# Maugis–Dugdale contact: from DMT to JKR pull-off

A sphere held to a flat by a constant adhesive stress needs two lengths for its description: the contact radius $a$ and the outer radius $c$ of the adhesive annulus. This contact model contains both adhesion limits. Its pull-off force tends to $2\pi WR$ when a parameter $\lambda$ tends to zero and to $\tfrac32\pi WR$ when $\lambda$ tends to infinity, where $W$ is the work of adhesion and $R$ the sphere radius. The worked case is a 30 nm diamond abrasive on a silicon nitride film.

## Premises and signs

- The bodies are linear elastic, isotropic and frictionless. Each responds as a half-space, and the sphere has the profile $r^2/2R$, which requires $c\ll R$.
- The combined modulus is $1/E^*=1/M_1+1/M_2$ with $M_i=E_i/(1-\nu_i^2)$. We write $K=\tfrac43E^*$.
- Load $P$ and pressure $p$ are positive in compression. The approach $\delta$ is positive when the bodies move together.
- Surfaces attract with stress $\sigma_0$ while their gap is below $h_0$, and not at all beyond it. Hence $W=\sigma_0h_0$.

So $p=-\sigma_0$ for $a<r<c$ and $p=0$ for $r>c$, and the gap at $r=c$ equals $h_0$.

## Step 1: build the contact from flat punches

A flat punch of radius $t$ pressed in by $\Delta$ carries the load $2E^*t\Delta$. Its pressure is $E^*\Delta/(\pi\sqrt{t^2-r^2})$ for $r<t$, and the surface displacement outside it is $(2\Delta/\pi)\arcsin(t/r)$. Superpose punches of all radii, and let $q(t)$ be the summed indentation of those with radius above $t$. Integration by parts gives

$$u(r)=\frac2\pi\int_0^r\frac{q(t)\,dt}{\sqrt{r^2-t^2}},\qquad p(r)=-\frac{E^*}{\pi}\int_r^\infty\frac{q'(t)\,dt}{\sqrt{t^2-r^2}},\qquad P=2E^*\int_0^\infty q\,dt .$$

Here $u$ is the sum of the two surface displacements.

Inside the contact, $u=\delta-r^2/2R$ requires $q=\delta-t^2/R$. In the annulus the choice

$$q=-\frac{2\sigma_0}{E^*}\sqrt{c^2-t^2}$$

gives $p=-\sigma_0$, because the substitution $t^2=r^2+(c^2-r^2)\sin^2x$ shows that

$$\int_r^c\frac{t\,dt}{\sqrt{c^2-t^2}\sqrt{t^2-r^2}}=\int_0^{\pi/2}dx=\frac\pi2 .$$

Beyond $c$, $q=0$. A jump of $q$ at $t=a$ would be a finite flat punch with infinite edge stress. Finite stress therefore requires continuity:

$$\delta=\frac{a^2}{R}-\frac{2\sigma_0}{E^*}\sqrt{c^2-a^2}.$$

## Step 2: load and gap

Define the angle $\theta$ by $a=c\cos\theta$, with $0<\theta\le\pi/2$. The value $\theta=\pi/2$ is a point contact. Integrating $q$ and inserting $\delta$ gives

$$P=\frac{4E^*a^3}{3R}-2\sigma_0c^2\,s(\theta),\qquad s=\theta+\sin\theta\cos\theta .$$

The gap at the outer edge is $u(c)-\delta+c^2/2R$. The same integrals give

$$h_0=\frac{c^2}{\pi R}f(\theta)+\frac{4\sigma_0c}{\pi E^*}g(\theta),$$

$$f=\sin\theta\cos\theta-\theta\cos2\theta,\qquad g=\theta\sin\theta+\cos\theta-1 .$$

Both functions vanish at $\theta=0$. Their derivatives, $f'=2\theta\sin2\theta$ and $g'=\theta\cos\theta$, are positive for $0<\theta<\pi/2$, so $f$ and $g$ are positive there and at $\pi/2$.

## Step 3: one parameter, closed solution

Measure lengths in the contact plane in units of $\ell=(\pi WR^2/K)^{1/3}$, with $C=c/\ell$ and $A=a/\ell=C\cos\theta$. Put $\bar P=P/(\pi WR)$ and

$$\lambda=2\sigma_0\left(\frac{R}{\pi WK^2}\right)^{1/3}.$$

After multiplication by $\sigma_0/W$, the gap condition becomes a quadratic in $C$:

$$\frac{\lambda f}{2}C^2+\beta C=1,\qquad \beta=\frac43\lambda^2g .$$

Its positive root and the load are

$$C=\frac{2}{\beta+\sqrt{\beta^2+2\lambda f}},\qquad \bar P=C^3\cos^3\theta-\lambda C^2s .$$

Running $\theta$ from 0 to $\pi/2$ traces every contact state at fixed $\lambda$. As $\theta\to0$, $f\to\tfrac43\theta^3$ and $g\to\tfrac12\theta^2$, so $C$ grows as $\theta^{-3/2}$. The repulsive term then grows as $\theta^{-9/2}$ and the attractive one as $\theta^{-2}$, which gives $\bar P\to+\infty$. By continuity, a contact state exists for each load down to the minimum of $\bar P$, and none exists below it. The load-controlled pull-off force is therefore $F=-\pi WR\min\bar P$. We write $\bar F=F/(\pi WR)$.

## Step 4: the DMT limit

Since $s=f+2\theta\cos^2\theta$, the quadratic turns the load into

$$\bar P=-2+A^3-2\lambda\theta A^2+\frac83\lambda^2gC .$$

Drop the last term, which is not negative, and use $\theta\le\pi/2$. The remaining $A^3-\pi\lambda A^2$ has its minimum at $A=2\pi\lambda/3$, so

$$\bar F\le2+\frac{4(\pi\lambda)^3}{27}.$$

For a bound from the other side, take the point contact. There $f=\pi/2$, $g=\pi/2-1$ and $A=0$, and the quadratic gives $C\le2/\sqrt{\pi\lambda}$. Thus

$$\bar F\ge2-\frac{8(\pi-2)}{3\sqrt\pi}\lambda^{3/2}.$$

Both bounds tend to 2 as $\lambda\to0$. This is the DMT value, $F\to2\pi WR$.

## Step 5: the JKR limit

Hold $A$ fixed and let $\lambda\to\infty$. The quadratic implies $\lambda^2Cg\le\tfrac34$, so $g\to0$ and $\theta\to0$, with $\lambda\theta$ bounded. The $f$ term then vanishes as $\lambda\theta^3$, and $\tfrac23\lambda^2A\theta^2\to1$. With $s\to2\theta$,

$$\bar P\to A^3-\sqrt6\,A^{3/2}.$$

This is a quadratic in $A^{3/2}$. Its minimum is $-\tfrac32$, at $A^3=\tfrac32$.

It remains to show that no other state pulls harder in the limit. The same inequality gives

$$\bar P\ge A^3-\frac{\sqrt3\,s}{2\sqrt g\,\cos^{3/2}\theta}A^{3/2}\ge-\frac{3s^2}{16\,g\cos^3\theta}\qquad(\theta<\pi/2),$$

and the right side tends to $-\tfrac32$ as $\theta\to0$. For $\theta$ above any fixed $\theta_0>0$, we have $C\le3/(4\lambda^2g(\theta_0))$ and $s\le\pi/2$. The attraction $\lambda C^2s$ is then at most a constant times $\lambda^{-3}$ and vanishes. Hence $F\to\tfrac32\pi WR$.

## Numbers between the limits

The second column is the minimum of the closed curve over $\theta$. The third is the tension at point contact, from the same formula at $\theta=\pi/2$.

| $\lambda$ | $\bar F$ at pull-off | Tension at point contact$/(\pi WR)$ |
|---:|---:|---:|
| 0.01 | 1.998 | 1.998 |
| 0.1 | 1.951 | 1.946 |
| 1 | 1.601 | 0.8683 |
| 10 | 1.502 | 0.00270 |

The pull-off value falls from row to row. At the smallest $\lambda$ listed, point contact carries nearly the full pull-off tension. At the largest, it carries less than a hundredth of it, and pull-off happens at a finite contact radius.

The two curves nearly coincide at small $\lambda$ and separate as $\lambda$ grows: the pull-off tension levels off near the JKR value, while the tension at point contact falls towards zero. Both are plotted in units of $\pi WR$ against $\lambda$, the only parameter left in the scaled model, and horizontal lines mark the DMT and JKR limits.

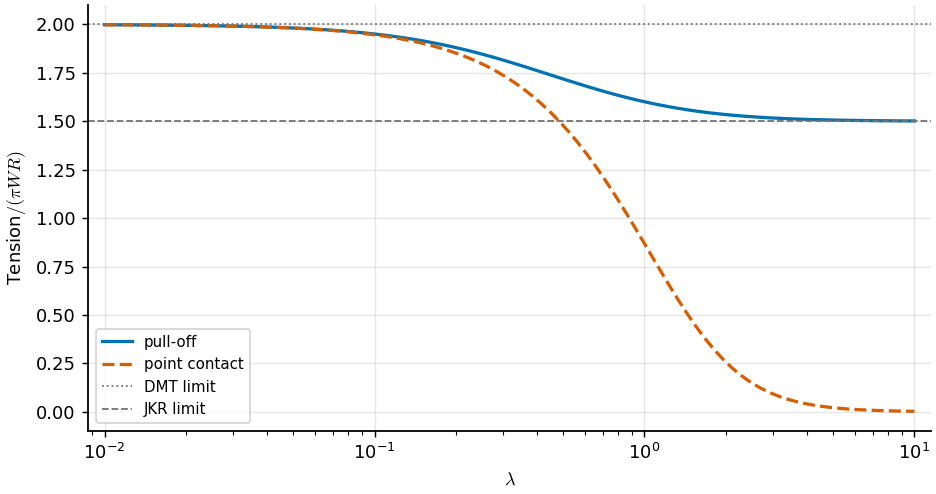

## The diamond abrasive

Treat the abrasive as an isotropic sphere of diameter 30 nm. The compiled elastic constants of diamond at 300 K (Ioffe Institute) are $C_{11}=$ 1079 GPa, $C_{12}=$ 124 GPa and $C_{44}=$ 578 GPa. The Voigt averages and the resulting $M_1$ are

$$B=\frac{C_{11}+2C_{12}}3,\qquad \mu=\frac{C_{11}-C_{12}+3C_{44}}5,\qquad M_1=\frac{4\mu(3B+\mu)}{3B+4\mu},$$

so $M_1=$ 1150 GPa. For the nitride film we assume $M_2=$ 250 GPa. For the interface we assume $W=$ 0.2 J/m² and $h_0=$ 0.3 nm. All results below are therefore those of the model.

| Quantity | Value |
|---|---:|
| $E^*$ | 205 GPa |
| $\sigma_0=W/h_0$ | 0.667 GPa |
| $\ell$ | 0.802 nm |
| $\lambda$ | 0.0910 |
| Pull-off force $F$ | 18.4 nN |
| DMT value $2\pi WR$ | 18.8 nN |
| JKR value $\tfrac32\pi WR$ | 14.1 nN |
| $a$ at pull-off | 0.15 nm |
| $c$ at pull-off | 2.97 nm |

The bounds of Step 4 confine $\bar F$ to the interval from 1.953 to 2.003, and the minimum gives 1.957. This abrasive lies closer to the DMT value than to the JKR value. At pull-off its contact radius is smaller than $h_0$, while the annulus reaches several times farther than $h_0$. Continuum elasticity at these lengths is a premise of the calculation.

At fixed $W$, $h_0$ and moduli, $\lambda\propto R^{1/3}$. The same model surfaces reach $\lambda=1$ at a sphere diameter of $2R/\lambda^3=$ 39.8 µm, with $R$ and $\lambda$ taken from the abrasive.

## Comparison with the general statements

**Rigid limit.** Let a rigid sphere touch a rigid flat, and let the attraction be any integrable law $\sigma(h)$ with $\int_0^\infty\sigma\,dh=W$. With $h=r^2/2R$, we have $r\,dr=R\,dh$ and

$$F=\int_0^\infty\sigma(h)\,2\pi r\,dr=2\pi R\int_0^\infty\sigma\,dh=2\pi WR .$$

The constant-stress model reproduces this value as $\lambda\to0$. The value depends on the area under the stress law, and its shape drops out.

**Short-range limit.** In dimensional form, the curve of Step 5 is the JKR relation

$$P=\frac{4E^*a^3}{3R}-\sqrt{8\pi E^*Wa^3}.$$

Neither $\sigma_0$ nor $h_0$ appears separately; they enter through $W=\sigma_0h_0$. The elastic modulus also drops out of the minimum, $-\tfrac32\pi WR$.

Between these limits, $\bar F$ depends on $\lambda$, so the modulus and the range of attraction both enter the pull-off force.